APPENDIX: MILLER'S SEMICLASSICAL CUMULATIVE REACTION PROBABILITY

A.1 Result and conventions

The cumulative reaction probability N(E) is the sum of the transmission probabilities from all reactant channels to all product channels at total energy E. If t is the reactant-to-product block of the S matrix, then N(E) = Tr(t†t). For F degrees of freedom and an energy below the barrier, the result to be derived is

N(E) = Σ_{k=1}^{∞} (−1)^{k−1} exp[−kW(E)/ħ] Π_{j=1}^{F−1} 1/[2 sinh(k u_j/2)].   (1)

Here W(E) > 0 is the action of one full cycle of the imaginary-time periodic orbit, there and back between its turning points. The numbers exp(±u_j), with u_j > 0, are the eigenvalues of its monodromy matrix on the 2F − 2 phase-space directions transverse to the orbit at fixed energy. The integer k counts repetitions of the cycle. Imaginary time τ is defined by t = −iτ, so that d/dτ = −i d/dt. The period in τ is T(E).

A.2 Premises

(a) The classical Hamiltonian is analytic and even in the momenta. A single saddle, with one unstable and F − 1 stable directions, separates reactants from products.

(b) In a simply connected complex phase-space region that contains the saddle and the periodic orbit, an analytic canonical transformation leads to variables (Q, P) and (x_j, y_j), j = 1, …, F − 1, in which

H = h(I, J),  I = (P² − Q²)/2,  J_j = (x_j² + y_j²)/2.   (2)

All new variables have the dimension of the square root of an action. The transformation is real for real arguments, and reversal of the old momenta reverses P and all y_j. The derivatives h_I = ∂h/∂I and h_j = ∂h/∂J_j are positive. Products lie on the side Q > 0.

(c) To leading order in ħ, the quantum Hamiltonian in this region is h(Î, Ĵ), where Î and Ĵ_j are the quadratic forms in (2) with canonical operators. Between this region and the asymptotic channels, flux is carried without reflection.

A.3 Transmission in one channel

The operators Î and Ĵ_j commute. Each Ĵ_j is a harmonic-oscillator operator with eigenvalues (n_j + 1/2)ħ, n_j = 0, 1, 2, …. A scattering state of energy E can therefore be chosen as an eigenstate of all Ĵ_j and of Î, with I fixed by

h(I, J_n) = E,  J_{n,j} = (n_j + 1/2)ħ.   (3)

Because h_I > 0, there is at most one solution I for each n. The reflectionless passage to the asymptotic channels changes the channel bases by unitary matrices, which leave Tr(t†t) unchanged. Thus N(E) is the sum over n of the transmission probability P_n in the (Q, P) degree of freedom.

To find P_n, define

X = (Q − P)/√2,  Y = (Q + P)/√2.

Then [X, Y] = iħ and Î = −(XY + YX)/2. Under h(I, J), Hamilton's equations are dQ/dt = h_I P and dP/dt = h_I Q, so dX/dt = −h_I X and dY/dt = h_I Y. Incoming motion thus lies at large |X|, with X < 0 for arrival from the reactant side. Outgoing motion lies at large |Y|, with Y > 0 for departure to the product side.

In the X representation Y = −iħ d/dX, and the eigenvalue equation for Î reads

iħ(X d/dX + 1/2)ψ = Iψ.

With ε = I/ħ, the solution that arrives from the reactant side alone is ψ(X) = |X|^{−1/2−iε} for X < 0 and ψ(X) = 0 for X > 0. Its Y representation, with X = −x, is

φ(Y) = (2πħ)^{−1/2} ∫_0^∞ x^{−1/2−iε} exp(ixY/ħ) dx.

Set σ = 1/2 − iε. For δ > 0 the gamma integral gives

∫_0^∞ x^{σ−1} exp[−(δ − iη)x] dx = Γ(σ)(δ − iη)^{−σ}.

In the limit δ → 0 with η = Y/ħ, the right side becomes Γ(σ)|η|^{−σ} exp[iπσ sgn(η)/2]. The modulus of the last factor is exp[πε sgn(Y)/2]. Hence

|φ(Y)|² = |Γ(1/2 − iε)|² exp[πε sgn(Y)]/(2π|Y|).

The incoming density is 1/|X| and the speed is h_I|X|, so the incoming flux is h_I. The outgoing flux on the product side is h_I|Y| |φ(Y)|² for Y > 0. With |Γ(1/2 − iε)|² = π/cosh(πε), their ratio is

P_n = exp(πε)/[2 cosh(πε)] = 1/[1 + exp(−2πI/ħ)].   (4)

Define w(E, J) = −2πI(E, J), where I(E, J) solves h(I, J) = E. Then

N(E) = Σ_n 1/{1 + exp[w(E, J_n)/ħ]}.   (5)

A.4 The periodic orbit and its action

Set x_j = y_j = 0, so that J = 0. Below the barrier I(E, 0) < 0. Write P = iΠ with Q and Π real. In imaginary time Hamilton's equations become

dQ/dτ = h_I Π,  dΠ/dτ = −h_I Q,  Q² + Π² = −2I.   (6)

The motion is a circle traversed at the constant angular rate h_I. Its period and action are

T(E) = 2π/h_I,  ∮Π dQ = −2πI(E, 0) = w(E, 0).   (7)

The second equality is the area of a circle of squared radius −2I.

The same orbit in the original variables has real coordinates and imaginary momenta, p = ip_E. This follows from premise (b): on J = 0 the original coordinates are real functions even in P, and the original momenta are real functions odd in P. A canonical transformation changes p·dq by a total differential of a function that is single-valued in the stated region. The closed integral is therefore unchanged:

W(E) = ∮p_E·dq = w(E, 0).

For H = p²/(2μ) + V(q) in coordinates scaled to a common mass μ, p_E = μ dq/dτ and p_E² = 2μ(V − E). The orbit is then classical motion in the potential −V, and

W(E) = 2∫√{2μ[V(q(s)) − E]} ds,   (8)

where s is the arc length between the two turning points.

Differentiating h(I(E, J), J) = E with respect to E gives ∂I/∂E = 1/h_I. At J = 0 this yields

dW/dE = −2π/h_I = −T(E).   (9)

A.5 The monodromy eigenvalues

Displace the orbit slightly in one transverse plane. Since J_j is quadratic in the displacement, h_I and h_j keep their values on the orbit to first order. The linearized equations are

dx_j/dτ = −ih_j y_j,  dy_j/dτ = ih_j x_j.   (10)

Their coefficient matrix has eigenvalues ±h_j. After one period the eigenvalues of the transverse map are exp(±h_jT). They are the monodromy eigenvalues in the original coordinates as well, because a change of coordinates acts on the monodromy matrix by a similarity transformation. Hence

u_j = h_jT = 2πh_j/h_I.   (11)

Differentiating h(I(E, J), J) = E with respect to J_j at fixed E gives h_I ∂I/∂J_j + h_j = 0. At J = 0,

∂w/∂J_j = −2π ∂I/∂J_j = 2πh_j/h_I = u_j.   (12)

The stability parameter of the orbit is thus the rate at which transverse action raises the tunnelling action.

A.6 Summation over channels

For fixed quantum numbers n, J_n is proportional to ħ. Taylor expansion of w about J = 0 and equation (12) give

w(E, J_n)/ħ = W(E)/ħ + Σ_j (n_j + 1/2)u_j + O(ħ).   (13)

Call the sum of the first two terms A_n. Dropping the O(ħ) remainder in each exponent at fixed n and inserting A_n in (5) gives

N(E) = Σ_n 1/[1 + exp(A_n)].   (14)

Since W > 0 and u_j > 0, every A_n is positive. The geometric series then gives

1/[1 + exp(A_n)] = Σ_{k=1}^{∞} (−1)^{k−1} exp(−kA_n).   (15)

The double series over k and n converges absolutely: the sum over k of exp(−kA_n) is 1/[exp(A_n) − 1], and A_n grows linearly with each n_j. The order of summation may therefore be exchanged. For each j,

Σ_{n=0}^{∞} exp[−k(n + 1/2)u_j] = exp(−ku_j/2)/[1 − exp(−ku_j)] = 1/[2 sinh(ku_j/2)].   (16)

The product of these factors over j, multiplied by exp(−kW/ħ), gives equation (1). The alternating sign thus comes from expanding the transmission probability (4), and the hyperbolic sines come from the zero-point and excited levels of the transverse modes.

Two special cases follow.

One dimension. For F = 1 the product is empty and equals 1, so

N(E) = Σ_{k=1}^{∞} (−1)^{k−1} exp(−kW/ħ) = 1/[1 + exp(W/ħ)].   (17)

Separable transverse modes. If the reaction coordinate is uncoupled from harmonic modes of angular frequencies ω_j, then h(I, J) = f(I) + Σ_j ω_jJ_j. Thus h_j = ω_j and equation (11) becomes

u_j = T(E)ω_j.   (18)

In this case w(E, J) = W(E − Σ_j ω_jJ_j), so (13) is the tangent to W at the total energy E.

A.7 Illustration: OH + H2 in three coordinates

Consider a model of the step OH + H2 → H2O + H in a hydrogen–oxygen process gas. It retains a reaction coordinate s and two uncoupled harmonic transverse modes, all scaled to one mass μ. Along s the assumed potential is an Eckart barrier,

V(s) = −Dz + Bz(1 − z),  z = 1/[1 + exp(−s/a)].   (19)

The reactant limit is z = 0, where V = 0, and the product limit is z = 1, where V = −D. For B > D the maximum lies at z = (B − D)/(2B) and has the height V_b = (B − D)²/(4B). It follows that √V_b + √(V_b + D) = √B.

For 0 < E < V_b, write V − E = B(z − z₁)(z₂ − z), where z₁ and z₂ are the turning points. Comparison at z = 0 and z = 1 gives

z₁z₂ = E/B,  (1 − z₁)(1 − z₂) = (E + D)/B.

With ds = a dz/[z(1 − z)], equations (8) and (9) lead to

T(E) = a√(2μ/B) ∫_{z₁}^{z₂} [1/z + 1/(1 − z)] dz/√[(z − z₁)(z₂ − z)].

The endpoint terms of the differentiation vanish because V = E there. The substitution v = 1/z turns the first part of the integral into π/√(z₁z₂). The substitution v = 1/(1 − z) turns the second into π/√[(1 − z₁)(1 − z₂)]. Therefore

T(E) = πa√(2μ)[1/√E + 1/√(E + D)].   (20)

Since W(V_b) = 0, integration of dW/dE = −T from E to V_b yields

W(E) = 2πa√(2μ)[√V_b + √(V_b + D) − √E − √(E + D)].   (21)

The assumed parameters are V_b = 0.25 eV, D = 0.6 eV, a = 0.25 Å and μ = 1 amu. The assumed transverse quanta are ħω₁ = 0.03 eV and ħω₂ = 0.055 eV. The total energy is E = 0.2 eV, measured from the reactant limit of V(s) and inclusive of transverse energy. Equations (18), (20) and (21) give

W/ħ = 2.76
T = 37.9 fs
u₁ = 1.73
u₂ = 3.17

For F = 3, equation (1) is

N(E) = Σ_{k=1}^{∞} (−1)^{k−1} exp(−kW/ħ)/[4 sinh(ku₁/2) sinh(ku₂/2)].

Its first term is 0.00694, and the converged sum is

N(E) = 0.00691.

Without the transverse modes, equation (17) at the same E gives 0.0596.

The effect of the tangent approximation (13) can be found within this model. Equation (5) then uses w = W(E − Σ_j ω_jJ_{n,j}) for every channel in which the energy left for motion along s is positive; the other channels are closed on the reactant side. This sum is 0.00579, so the periodic-orbit value is higher by 19 %. The sign follows from (20): T decreases with E, so W is convex and lies above its tangent. Replacing W by the tangent lowers each tunnelling exponent and raises each transmission probability.

Transverse energy Σ_j ω_jJ_j is varied in the plot of the tunnelling exponent w/ħ, with the total energy fixed at E = 0.2 eV and the barrier parameters at V_b = 0.25 eV, D = 0.6 eV, a = 0.25 Å and μ = 1 amu. The full action and its tangent touch at zero transverse energy, and the full action rises increasingly above the tangent as less energy is left for motion along s. At the zero-point energy of the two modes, 0.0425 eV, the two are still close, so the approximation is best for the lowest channel.

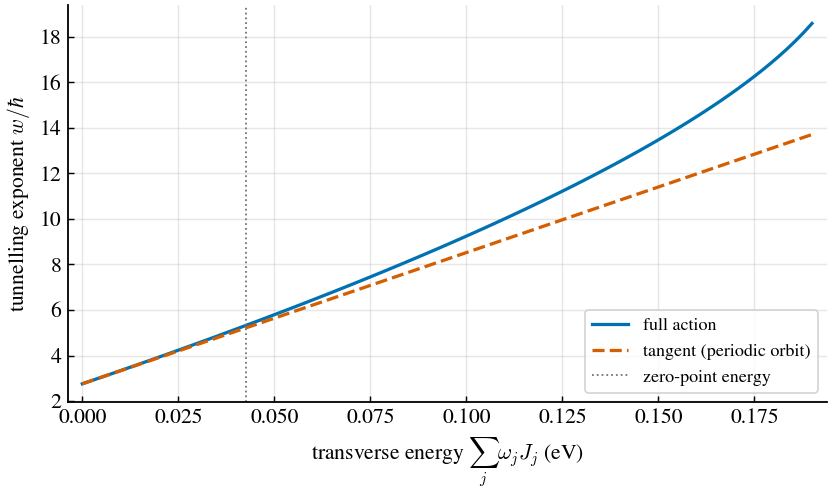

These numbers belong to the assumed three-coordinate model. For that model at E = 0.2 eV, the periodic-orbit cumulative reaction probability is 0.00691.